Slip amplification of the electrokinetic zeta potential

An electric field drags an electrolyte along a charged wall of hexagonal boron nitride. The liquid may slide over the wall instead of sticking to it. This guide derives how the sliding changes the zeta potential inferred from the flow, and shows that a streaming current changes by the same factor. At each "Predict" line, stop and write down an answer before reading on.

PREMISES AND CONVENTIONS

Geometry. The wall is flat and impermeable. The liquid fills x > 0, with x the distance from the wall. The coordinate s runs along the wall. The opposite wall of the channel is so far away that the liquid is treated as a half-space.

Electrolyte. It is a symmetric Z:Z salt with number density n₀ of each ion far from the wall. The ions are points, described by ideal entropy and mean-field electrostatics. The permittivity ε (absolute, not relative) and the viscosity η are uniform.

Wall charge. The wall carries a uniform charge σ per area, fixed to the solid. The normal electric field inside the solid is zero.

Potential. ψ(x) is the potential of the charge layer, with ψ → 0 and ψ′ → 0 as x → ∞. A prime means d/dx. The wall value is ψ₀ = ψ(0), taken as nonzero. A uniform field E along s may be added, so the total potential is ψ(x) − E s.

Flow. It is steady, incompressible and directed along s, with velocity u(x). No pressure gradient is imposed along s.

Slip. The wall exerts a friction λu(0) per area on the liquid, opposite to the motion. In the steady state it balances the viscous stress ηu′(0), so

u(0) = b u′(0), with b = η/λ.

This is the Navier condition, and b is the slip length. Because the charge σ is fixed to the solid, the force σE on it is taken up by the solid and does not enter the stress balance of the liquid.

Further symbols: e is the elementary charge, k the Boltzmann constant, T the temperature.

STEP 1. DOES THE FLOW DISTURB THE CHARGE LAYER?

Predict: will the ion densities n₊(x) and n₋(x) depend on the slip length?

In dynamical density functional theory the ion fluxes are

J± = −(D±n±/kT) ∇μ± + n±u,
μ± = kT ln n± ± Ze(ψ − E s),

where D± are the diffusion coefficients. Nothing but the term −E s varies along s, so the flux component along s does not depend on s. Steady conservation of ions then makes the x component of J± constant. It vanishes at the impermeable wall, hence everywhere. The velocity has no x component, so dμ±/dx = 0. With the values far from the wall this gives

n± = n₀ exp(∓Zeψ/kT).

The charge density is therefore

ρ = Ze(n₊ − n₋) = −2Zen₀ sinh(Zeψ/kT),

and Poisson's equation reads

εψ″ = −ρ.   (1)

The added potential −E s drops out of (1), since its second derivatives vanish.

Answer: no. Neither u nor b appears in the equations for n± and ψ. Two walls with equal σ and different b have the same layer and the same ψ₀.

STEP 2. THE ELECTRO-OSMOTIC VELOCITY

The field exerts the force ρE per volume along s. For a flow u(x) along s the inertial term vanishes, and the momentum balance is

ηu″ + ρE = 0.   (2)

Predict: equations (1) and (2) both contain ρ. What happens when it is eliminated?

Inserting ρ = −εψ″ gives

ηu″ = εEψ″.

The velocity and the potential have proportional curvatures. One integration yields ηu′ = εEψ′ + C. Far from the wall the liquid is unsheared, so u′ → 0. Since ψ′ → 0 as well, C = 0:

ηu′ = εEψ′.   (3)

Integrating (3) from the wall to x gives

u(x) = u(0) + (εE/η)[ψ(x) − ψ₀].   (4)

Everything about the wall's slipperiness now sits in the one number u(0).

STEP 3. THE VELOCITY AT THE WALL

Predict: for a negative wall charge and E > 0, which way does the liquid next to the wall slide?

Gauss's law at the wall, with no normal field inside the solid, states that the outward field −ψ′(0) equals σ/ε:

ψ′(0) = −σ/ε.   (5)

Using the slip condition, then (3), then (5):

u(0) = b u′(0) = (bεE/η)ψ′(0) = −bσE/η.   (6)

Answer: for σ < 0 and E > 0 the liquid slides along +s, because the charge in the liquid is positive.

A force balance confirms (6). Integrating (1) over the liquid and using (5) gives

∫₀^∞ ρ dx = εψ′(0) = −σ.

The field thus pulls on the liquid with the force −σE per area. Friction must balance it, so λu(0) = −σE. With λ = η/b this is (6) again.

Now put (6) into (4) and let x → ∞, where ψ → 0:

u∞ = −(εE/η)(ψ₀ + bσ/ε).   (7)

STEP 4. WHAT ZETA POTENTIAL DOES THE FLOW REPORT?

For b = 0, equation (7) becomes u∞ = −εψ₀E/η, the Helmholtz–Smoluchowski formula. Define the effective zeta potential as the value that this formula needs in order to reproduce the velocity when slip is present:

ζ_eff = −ηu∞/(εE).

Then (7) gives

ζ_eff = ψ₀ + bσ/ε.   (8)

There is a geometrical reading. By (5), bσ/ε = −bψ′(0). Hence ζ_eff is the value reached by extending the wall tangent of ψ a distance b into the solid.

Equation (8) has not used the Boltzmann densities. It needs uniform ε and η, Poisson's equation, the Navier condition and fixed wall charge. To turn the sum into a factor multiplying ψ₀, a relation between σ and ψ₀ is required.

STEP 5. THE CHARGE–POTENTIAL RELATION

Introduce the dimensionless potential Φ = Zeψ/kT, its wall value y = Zeψ₀/kT, and the inverse Debye length κ through

κ² = 2Z²e²n₀/(εkT).

Multiplying (1) by Ze/(εkT) and inserting ρ gives the Poisson–Boltzmann equation

Φ″ = κ² sinh Φ.   (9)

Predict: which multiplier makes both sides of (9) total derivatives?

Multiply by Φ′. The left side becomes (Φ′²/2)′ and the right side κ²(cosh Φ)′. Integrating, with Φ and Φ′ both zero far away,

Φ′² = 2κ²(cosh Φ − 1) = 4κ² sinh²(Φ/2).

The last step is the identity cosh Φ − 1 = 2 sinh²(Φ/2). For the root, note that Φ must decay to zero. The choice Φ′ = +2κ sinh(Φ/2) would make |Φ| grow with x, so

Φ′ = −2κ sinh(Φ/2).   (10)

The profile follows by one more integration. The derivative of ln |tanh(Φ/4)| is Φ′/[2 sinh(Φ/2)], which equals −κ by (10). Hence

tanh(Φ/4) = tanh(y/4) exp(−κx).   (11)

Evaluate (10) at the wall and return to ψ. With (5),

σ = −εψ′(0) = (2εκkT/Ze) sinh(y/2).   (12)

This is the Gouy–Chapman relation. It shows that σ and ψ₀ have the same sign.

STEP 6. THE AMPLIFICATION FACTOR

Predict: for a small wall potential, what length should b be compared with?

Divide (12) by εψ₀ and use ψ₀ = (kT/Ze)y:

σ/(εψ₀) = 2κ sinh(y/2)/y = κ sinh(y/2)/(y/2).

Call this quantity κ_eff. Then (8) becomes

ζ_eff = ψ₀(1 + κ_eff b),   κ_eff = κ sinh(y/2)/(y/2).   (13)

This is the central result.

Answer: as y → 0 the ratio sinh(y/2)/(y/2) tends to 1, so κ_eff → κ and b is compared with the Debye length 1/κ.

For larger potentials, write a = y/2. The series

sinh(a)/a = 1 + a²/6 + a⁴/120 + …

contains no negative terms, so κ_eff > κ for every nonzero y. The length 1/κ_eff = εψ₀/σ is the distance at which the wall tangent of ψ reaches zero.

Predict: keep σ and b fixed and add salt. Does ζ_eff go to zero?

By (12), sinh(y/2) = Zeσ/(2εκkT). As n₀ grows, κ grows, so y and ψ₀ tend to zero. The slip term bσ/ε in (8) does not contain n₀. Within these premises ζ_eff therefore tends to bσ/ε, which is nonzero whenever the wall is charged and slips.

STEP 7. THE STREAMING CURRENT

Now reverse the roles. Remove the field E and shear the liquid, so that the moving charge carries a current. Take the velocity as linear across the charge layer, with shear rate γ:

u(x) = γ(x + b).

This satisfies u″ = 0, as (2) demands without a field, and it obeys the slip condition because u(0) = bγ and u′(0) = γ.

With E = 0 the chemical potentials μ± do not vary along s. The fluxes along the wall are then purely advective, n±u, and the current per width of wall is

I = ∫₀^∞ ρu dx = γ ∫₀^∞ ρx dx + γb ∫₀^∞ ρ dx.

Predict: the second integral is −σ, as found in Step 3. What is the first?

Use ρ = −εψ″ and integrate by parts:

∫₀^∞ ρx dx = −ε[xψ′]₀^∞ + ε∫₀^∞ ψ′ dx.

The bracket vanishes at x = 0 because of the factor x, and at infinity because ψ′ decays exponentially by (11). The remaining integral is 0 − ψ₀. The first integral is thus −εψ₀, and

I = −γ(εψ₀ + bσ) = −εγζ_eff = −εγψ₀(1 + κ_eff b).   (14)

Without slip the current at the same shear rate is −εγψ₀. The factor 1 + κ_eff b is the one found for electro-osmosis.

Compare the two responses. The shear stress in the liquid is τ = ηγ. From (14) and (7),

I/τ = −εζ_eff/η = u∞/E.

Current per stress equals velocity per field. This is an Onsager reciprocity, here obtained by direct calculation, and slip preserves it.

STEP 8. NUMBERS FOR A MODEL BORON NITRIDE WALL

Consider a model channel wall of hexagonal boron nitride in contact with a 1:1 electrolyte of concentration 10 mol/m³ at 300 K. The liquid has an assumed relative permittivity of 80 and an assumed viscosity of 0.001 Pa s. The wall has an assumed fixed charge of −0.02 C/m² and an assumed slip length of 5 nm. The results below belong to this model.

Predict: which will be larger in magnitude, the wall potential ψ₀ or the slip term bσ/ε?

First, the definition of κ gives a Debye length 1/κ of 3.08 nm.

Second, solve (12) for the wall potential:

y = 2 arsinh[Zeσ/(2εκkT)] = −2.58,
ψ₀ = kTy/(Ze) = −66.8 mV.

Third, the effective inverse length is

κ_eff = κ sinh(y/2)/(y/2) = 0.423 nm⁻¹,

compared with κ = 0.325 nm⁻¹.

Fourth, the amplification factor is

1 + κ_eff b = 3.11.

Using κ in place of κ_eff would have given 2.62, too small a factor for this wall potential.

Fifth, the effective zeta potential is

ζ_eff = ψ₀(1 + κ_eff b) = −208 mV.

Equation (8) gives the same value by addition: the slip term bσ/ε is −141 mV, to be added to ψ₀.

Answer: the slip term is the larger of the two.

As salt is added, ζ_eff approaches the slip term bσ/ε, while ψ₀ tends to zero. Both potentials are plotted against the salt concentration of the 1:1 electrolyte, with the wall charge held at −0.02 C/m², the slip length at 5 nm, the temperature at 300 K and the relative permittivity at 80.

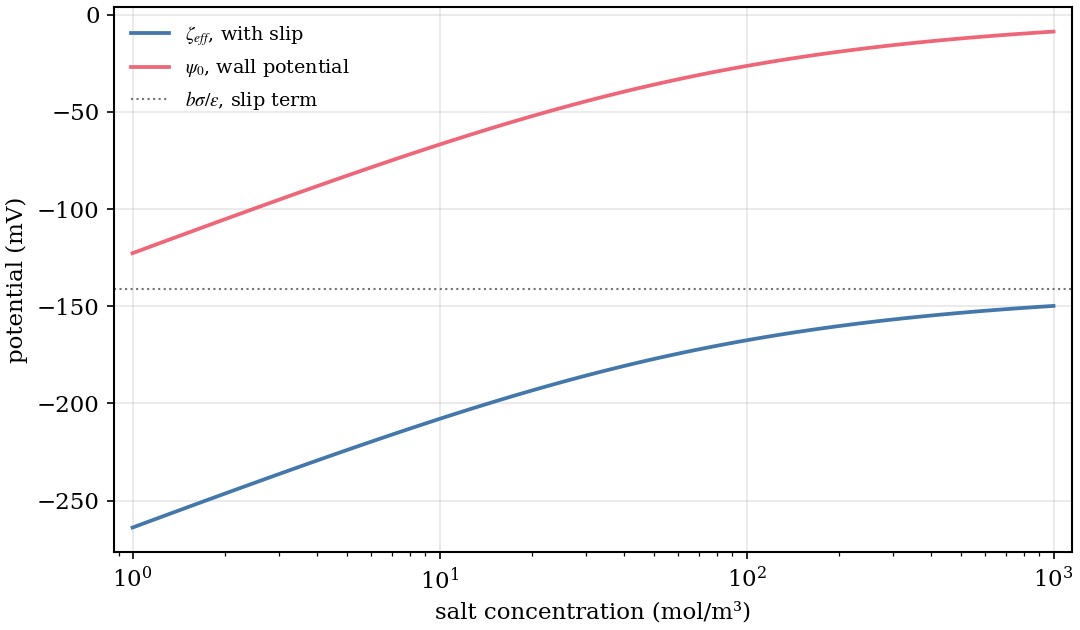

In a field of 1000 V/m along the wall, the liquid far from the wall moves at u∞ = 0.147 mm/s. Without slip it would move at 0.0473 mm/s. At a shear rate of 1000 s⁻¹ and no field, the streaming current per width is 1.47 × 10⁻⁷ A/m, compared with 4.73 × 10⁻⁸ A/m without slip. Both pairs have the ratio 3.11.

Predict: suppose someone overlooks the slip and inserts ζ_eff for ψ₀ in (12). Will the inferred wall charge be wrong by the same factor?

The inferred charge is

(2εκkT/Ze) sinh[Zeζ_eff/(2kT)] = −0.332 C/m²,

which is 16.6 times the charge assumed for the wall. The hyperbolic sine enlarges the error: a zeta potential amplified by 3.11 becomes a wall charge overestimated by more than a factor of ten.